# How does Gaussian–Markov noise lead to a continued fraction for a line shape?

**Question.** My system has the Hamiltonian $H(t)=H_0+x(t)V$, where $x(t)$ is a classical random process. When I average the von Neumann equation, the term $\langle x[V,\rho]\rangle$ appears, so the equation for $\langle\rho\rangle$ does not close. How do I get a closed set of equations, and how does it become a continued fraction for Ornstein–Uhlenbeck noise? Where may I cut the fraction off, and what does it give for the vibrational line of N₂ in the liquid?

---

**Answer.** The equation closes when the current value of the noise is kept as a variable. Seven problems lead from there to the line shape.

Set $\hbar=1$, so that $H_0$ and $x$ are angular frequencies and $V$ is dimensionless. The premises are:

- The system has finitely many levels, and $H_0$ and $V$ are Hermitian and constant.
- The noise is a stationary Markov process that the system does not influence. Its probability density obeys $\partial_t p=Wp$, with stationary solution $P(x)$.
- The initial density matrix $\rho(0)$ is independent of the noise.

Angle brackets denote the noise average, $\hat\rho(t)$ is the density matrix for one realisation of the noise, and $L_0A=-i[H_0,A]$.

## Problem 1. The stochastic Liouville equation

*Find a closed equation for $\rho(x,t)=\langle\delta(x-x(t))\,\hat\rho(t)\rangle$.*

**Solution.** In a short time $dt$, each realisation changes by $-i\,dt\,[H_0+x(t)V,\hat\rho]$, while the noise moves from $x'$ to $x$ with probability density $p(x,dt|x')$. The matrix $\hat\rho(t)$ is fixed by the past of the noise. By the Markov property, the next step of the noise is independent of that past once $x(t)=x'$ is given. To first order in $dt$, therefore,

$$\rho(x,t+dt)=\int dx'\,p(x,dt|x')\Big\{\rho(x',t)-i\,dt\,[H_0+x'V,\rho(x',t)]\Big\}.$$

Insert $p(x,dt|x')=(1+dt\,W)\,\delta(x-x')$ and collect the terms linear in $dt$:

$$\partial_t\rho(x,t)=-i[H_0+xV,\rho(x,t)]+W\rho(x,t).\tag{1}$$

This is the stochastic Liouville equation. Its initial condition is $\rho(x,0)=P(x)\rho(0)$, and the averaged density matrix is $\langle\hat\rho(t)\rangle=\int\rho(x,t)\,dx$.

## Problem 2. The Ornstein–Uhlenbeck generator

*The stationary Gaussian Markov process with zero mean, standard deviation $\Delta>0$ and relaxation rate $\gamma>0$ has the generator*

$$Wp=\gamma\,\partial_x\left(xp+\Delta^2\partial_xp\right).$$

*Find $P(x)$, the eigenfunctions of the adjoint generator and the correlation function.*

**Solution.** Put $y=x/\Delta$. The bracket vanishes for $P=e^{-y^2/2}/(\sqrt{2\pi}\,\Delta)$, which is thus stationary. Integration by parts gives the adjoint, $W^\dagger=\gamma(\partial_y^2-y\,\partial_y)$.

Define the Hermite polynomials by

$$e^{zy-z^2/2}=\sum_{n=0}^\infty He_n(y)\,\frac{z^n}{n!},$$

so that $He_0=1$, $He_1=y$ and $\int P\,He_mHe_n\,dx=n!\,\delta_{mn}$. On this generating function $W^\dagger$ acts as multiplication by $\gamma(z^2-zy)$, which equals the action of $-\gamma z\,\partial_z$. Multiplication by $y$ equals the action of $\partial_z+z$. Comparing powers of $z$ gives

$$W^\dagger He_n=-n\gamma\,He_n,\qquad y\,He_n=He_{n+1}+n\,He_{n-1}.\tag{2}$$

The case $n=1$ says that the conditional mean of $x$ decays as $e^{-\gamma t}$. Hence

$$\langle x(t)x(t')\rangle=\Delta^2e^{-\gamma|t-t'|}.\tag{3}$$

## Problem 3. The hierarchy

*Turn (1) into ordinary differential equations for the Hermite moments*

$$\rho_n(t)=\int He_n(y)\,\rho(x,t)\,dx=\big\langle He_n(y(t))\,\hat\rho(t)\big\rangle.$$

**Solution.** No element of a density matrix exceeds 1 in modulus, so each element of $\rho(x,t)$ is bounded by $P(x)$. The moments therefore exist, and they are the coefficients of the expansion $\rho(x,t)=P\sum_n\rho_n\,He_n/n!$.

Multiply (1) by $He_n$ and integrate over $x$. The $H_0$ term gives $L_0\rho_n$. Moving $W$ onto the polynomial gives $-n\gamma\rho_n$. In the coupling term, write $x=\Delta y$ and use the recurrence in (2). The result is

$$\dot\rho_n=(L_0-n\gamma)\rho_n-i\Delta\,[V,\ \rho_{n+1}+n\rho_{n-1}].\tag{4}$$

Orthogonality gives $\rho_n(0)=\delta_{n0}\,\rho(0)$, and $\rho_0$ is the averaged density matrix. The term that blocked your average is $\langle x[V,\hat\rho]\rangle=\Delta[V,\rho_1]$. The derivation holds for any $\Delta/\gamma$, whether or not $V$ commutes with $H_0$.

## Problem 4. A fluctuating transition frequency

*From here on, take two levels with $H_0=\omega_0|1\rangle\langle1|$ and $V=|1\rangle\langle1|$. Reduce (4) to scalar equations and find their solution in the time domain.*

**Solution.** For any matrix $A$, the element $\langle1|[V,A]|0\rangle$ equals $A_{10}$. Remove the free oscillation and a phase by writing

$$(\rho_n)_{10}=\rho_{10}(0)\,e^{-i\omega_0t}\,(-i)^n\,b_n(t).$$

Then (4) becomes real:

$$\dot b_n=-n\gamma\,b_n-\Delta\,b_{n+1}+n\Delta\,b_{n-1},\qquad b_n(0)=\delta_{n0}.\tag{5}$$

The relaxation function of the coherence is $\varphi(t)=b_0(t)$.

A single realisation acquires the extra phase $\theta=\int_0^tx(t')\,dt'$, so $(-i)^nb_n=\langle He_n(y(t))\,e^{-i\theta}\rangle$. The variables $y(t)$ and $\theta$ are jointly Gaussian with zero mean, and $\langle y^2\rangle=1$. It follows that

$$\big\langle e^{zy-z^2/2-i\theta}\big\rangle=e^{-\langle\theta^2\rangle/2}\,e^{-iz\langle y\theta\rangle}.$$

With $\kappa=\Delta/\gamma$, equation (3) gives

$$\langle y\theta\rangle=\Delta\int_0^te^{-\gamma\tau}d\tau=\kappa\,(1-e^{-\gamma t}),\qquad \tfrac12\langle\theta^2\rangle=\Delta^2\int_0^t(t-\tau)\,e^{-\gamma\tau}d\tau.$$

Doing the last integral and comparing powers of $z$ yields

$$\varphi(t)=e^{-\kappa^2(\gamma t-1+e^{-\gamma t})},\qquad b_n(t)=\kappa^n(1-e^{-\gamma t})^n\,\varphi(t).\tag{6}$$

In particular, $0\le b_n\le\kappa^n\varphi$.

## Problem 5. The continued fraction

*Find $\tilde\varphi(s)=\int_0^\infty e^{-st}\varphi(t)\,dt$ from (5), and bound the error of a truncation for $\operatorname{Re}s\ge0$.*

**Solution.** The Laplace transform of (5) is

$$(s+n\gamma)\,\tilde b_n+\Delta\,\tilde b_{n+1}-n\Delta\,\tilde b_{n-1}=\delta_{n0}.\tag{7}$$

In terms of the ratios $r_n=\tilde b_n/\tilde b_{n-1}$, the equations for $n=0$ and $n\ge1$ read

$$\tilde\varphi=\frac1{s+\Delta r_1},\qquad r_n=\frac{n\Delta}{s+n\gamma+\Delta r_{n+1}}.$$

Repeated substitution gives

$$\tilde\varphi(s)=\cfrac{1}{s+\cfrac{\Delta^2}{s+\gamma+\cfrac{2\Delta^2}{s+2\gamma+\cfrac{3\Delta^2}{s+3\gamma+\cdots}}}}.\tag{8}$$

Let $\Phi_N$ be the fraction cut off after the denominator $s+N\gamma$, which amounts to setting $\tilde b_{N+1}=0$. Equations (7) for $n=0,\dots,N$ form a tridiagonal system whose determinant obeys

$$B_N=(s+N\gamma)B_{N-1}+N\Delta^2B_{N-2},\qquad B_{-1}=1,\quad B_0=s.$$

The upper left element of the inverse matrix is $\Phi_N$, and the upper right element is $(-\Delta)^N/B_N$. Keeping $-\Delta\tilde b_{N+1}$ as a source in the last equation therefore gives

$$\tilde\varphi-\Phi_N=\frac{(-\Delta)^{N+1}\,\tilde b_{N+1}}{B_N}.\tag{9}$$

For $\operatorname{Re}s>0$, induction on the determinant recurrence shows that $\operatorname{Re}(B_n/B_{n-1})>n\gamma$. Thus $|B_N|\ge|B_1|\,N!\,\gamma^{N-1}$ for $N\ge1$, and continuity extends this to $\operatorname{Re}s=0$. From (6), $|\tilde b_{N+1}|\le\kappa^{N+1}\tilde\varphi(0)$. Together these give

$$|\tilde\varphi(s)-\Phi_N(s)|\le\frac{\Delta^2}{|B_1|}\,\frac{\kappa^{2N}}{N!}\,\tilde\varphi(0).\tag{10}$$

Both zeros of $B_1=s^2+\gamma s+\Delta^2$ have negative real parts. The fraction therefore converges to $\tilde\varphi$ throughout $\operatorname{Re}s\ge0$, for every $\kappa$.

## Problem 6. The line shape

*Define the line of unit area by $I(\nu)=\pi^{-1}\operatorname{Re}\tilde\varphi(-i\nu)$, where $\nu=\omega-\omega_0$ is the detuning. Find its fast and slow limits, a series for it, and the approximation $I_2$ given by $\Phi_2$.*

**Solution.** Put $\Gamma=\Delta^2/\gamma$. For $\gamma\to\infty$ at fixed $\Gamma$, equation (6) tends to $e^{-\Gamma t}$. The line becomes the Lorentzian

$$I_L(\nu)=\frac1\pi\,\frac{\Gamma}{\Gamma^2+\nu^2},$$

whose full width at half height is $2\Gamma$. For $\gamma\to0$ at fixed $\Delta$, equation (6) tends to $e^{-\Delta^2t^2/2}$, and the line becomes a Gaussian of full width $2\sqrt{2\ln2}\,\Delta$.

For general $\kappa$, expand $\exp(-\kappa^2e^{-\gamma t})$ in (6) and transform term by term:

$$I(\nu)=\frac{e^{\kappa^2}}{\pi}\sum_{k=0}^\infty\frac{(-\kappa^2)^k}{k!}\,\frac{\Gamma+k\gamma}{(\Gamma+k\gamma)^2+\nu^2}.\tag{11}$$

This series is an independent check on the fraction. The truncation at $N=2$ is

$$\Phi_2=\frac{s^2+3\gamma s+2\gamma^2+2\Delta^2}{s^3+3\gamma s^2+(2\gamma^2+3\Delta^2)s+2\gamma\Delta^2},$$

and its real part at $s=-i\nu$ gives

$$I_2(\nu)=\frac{\gamma\Delta^2}{\pi}\,\frac{4\gamma^2+4\Delta^2+\nu^2}{\gamma^2(2\Delta^2-3\nu^2)^2+\nu^2(2\gamma^2+3\Delta^2-\nu^2)^2}.\tag{12}$$

On the imaginary axis, $|B_1|^2=\Delta^4+(\gamma^2-2\Delta^2)\nu^2+\nu^4$. This is at least $\Delta^4$ when $\kappa^2\le1/2$, and (10) then bounds the error of the line $I_N$ obtained from $\Phi_N$:

$$\frac{|I(\nu)-I_N(\nu)|}{I(0)}\le\frac{\kappa^{2N}}{N!}.\tag{13}$$

At $\nu=0$ we have $|B_1|=\Delta^2$, so there (13) holds for every $\kappa$.

## Problem 7. A model of N₂ in the liquid

*Treat the molecule as an oscillator with bond displacement $q$, reduced mass $\mu$ and potential*

$$U(q)=\tfrac12\mu\omega_0^2q^2(1-aq)-f(t)\,q.$$

*The force $f$ exerted by the liquid is an Ornstein–Uhlenbeck process with zero mean, standard deviation $f_0$ and correlation time $\tau_c=1/\gamma$. The model takes the $0\to1$ frequency to be the harmonic frequency at the local minimum of $U$, to first order in $f$. It contains no population relaxation, rotation or coupling between molecules.*

The atomic mass is given as 14 amu, and $\mu$ is half of it. The other parameters are assumed, so the results belong to the model:

- $\omega_0/2\pi c$ = 2300 cm⁻¹, with $c$ the speed of light
- $a$ = 2.5 Å⁻¹
- $f_0$ = 15 meV/Å
- $\tau_c$ = 0.2 ps

*Find the width and the wings of the line. Then test the truncation for a slower force.*

**Solution.** At the minimum, $\mu\omega_0^2(q-\tfrac32aq^2)=f$, so $q=f/\mu\omega_0^2$ to first order. The curvature there is $U''=\mu\omega_0^2(1-3aq)$. The frequency $\sqrt{U''/\mu}$ is thus $\omega_0+x$, with

$$x=-\frac{3af}{2\mu\omega_0},\qquad\Delta=\frac{3af_0}{2\mu\omega_0}.$$

Since $x$ is proportional to $f$, it is an Ornstein–Uhlenbeck process, and Problems 4 to 6 apply. The parameters give $\Delta$ = 0.179 ps⁻¹, or $\Delta/2\pi c$ = 0.950 cm⁻¹, and $\kappa$ = 0.0358. By (13), the error of $I_2$ at any detuning is at most 8.2 × 10⁻⁷ times the centre height.

**Width.** Solving $I_2(\nu)=I_2(0)/2$ gives a full width of 0.06801 cm⁻¹. The series (11) gives 0.06801 cm⁻¹, and the Lorentzian width $2\Gamma$ corresponds to 0.06801 cm⁻¹. The coherence decays at long times with the time constant $1/\Gamma$ = 156 ps. A frozen force of the same variance would give a Gaussian of width 2.24 cm⁻¹, so the motion narrows the line by a factor of 32.9.

**Wings.** Dividing by the Lorentzian shows how the line departs from it:

| $\nu/\gamma$ | $\nu/2\pi c$ (cm⁻¹) | $I_2/I_L$ from (12) | $I/I_L$ from (11) |
|---|---|---|---|
| 0 | 0 | 1.0013 | 1.0013 |
| 1/2 | 13.3 | 0.8013 | 0.8013 |
| 1 | 26.5 | 0.5009 | 0.5009 |
| 2 | 53.1 | 0.2003 | 0.2003 |

For $\kappa\to0$ at fixed $\nu/\gamma$, equation (12) gives $I_2/I_L\to\gamma^2/(\gamma^2+\nu^2)$. In this model the width therefore fixes the combination $\Delta^2\tau_c$, while the detuning at which the line falls to about half the Lorentzian fixes $1/\tau_c$.

**A slower force.** Keep $\Delta$ and assume instead $\tau_c$ = 5 ps, so that $\kappa$ = 0.895. At $s=0$, equation (8) gives the centre height relative to the Lorentzian:

$$\frac{I(0)}{I_L(0)}=\Gamma\tilde\varphi(0)=1+\cfrac{2\kappa^2}{2+\cfrac{3\kappa^2}{3+\cfrac{4\kappa^2}{4+\cdots}}}.$$

| Truncation $N$ | 1 | 2 | 3 | 4 | 6 | Series (11) |
|---|---|---|---|---|---|---|
| $I_N(0)/I_L(0)$ | 1 | 1.8007 | 1.5718 | 1.6084 | 1.6038 | 1.6037 |

At $s=0$ both $\tilde b_{N+1}$ and $B_N$ are positive, so by (9) the odd truncations lie below the limit and the even ones above it. For this slower force the Lorentzian underestimates the centre height by 38 percent. The truncation at $N=6$ has a relative error of 3.8 × 10⁻⁵, within the bound of 3.7 × 10⁻⁴ set by (13).

The central dip of the $N=1$ curve is an artefact of cutting the fraction too early, since the full line from (11) has a single peak. The plot compares this line with the first three truncations and the Lorentzian for the slower force, $\kappa$ = 0.895, all divided by $I_L(0)$. The truncation at $N=2$ overshoots the peak, while $N=3$ already follows the whole line closely and lies only 2.0 percent too low at the centre.

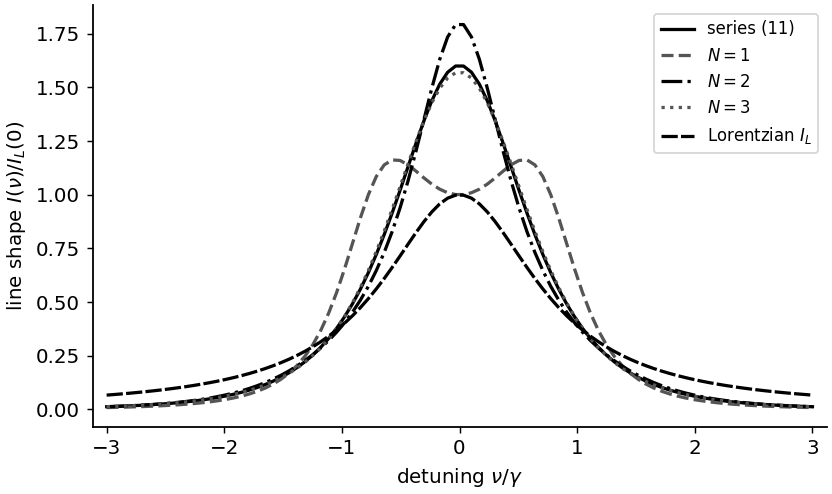

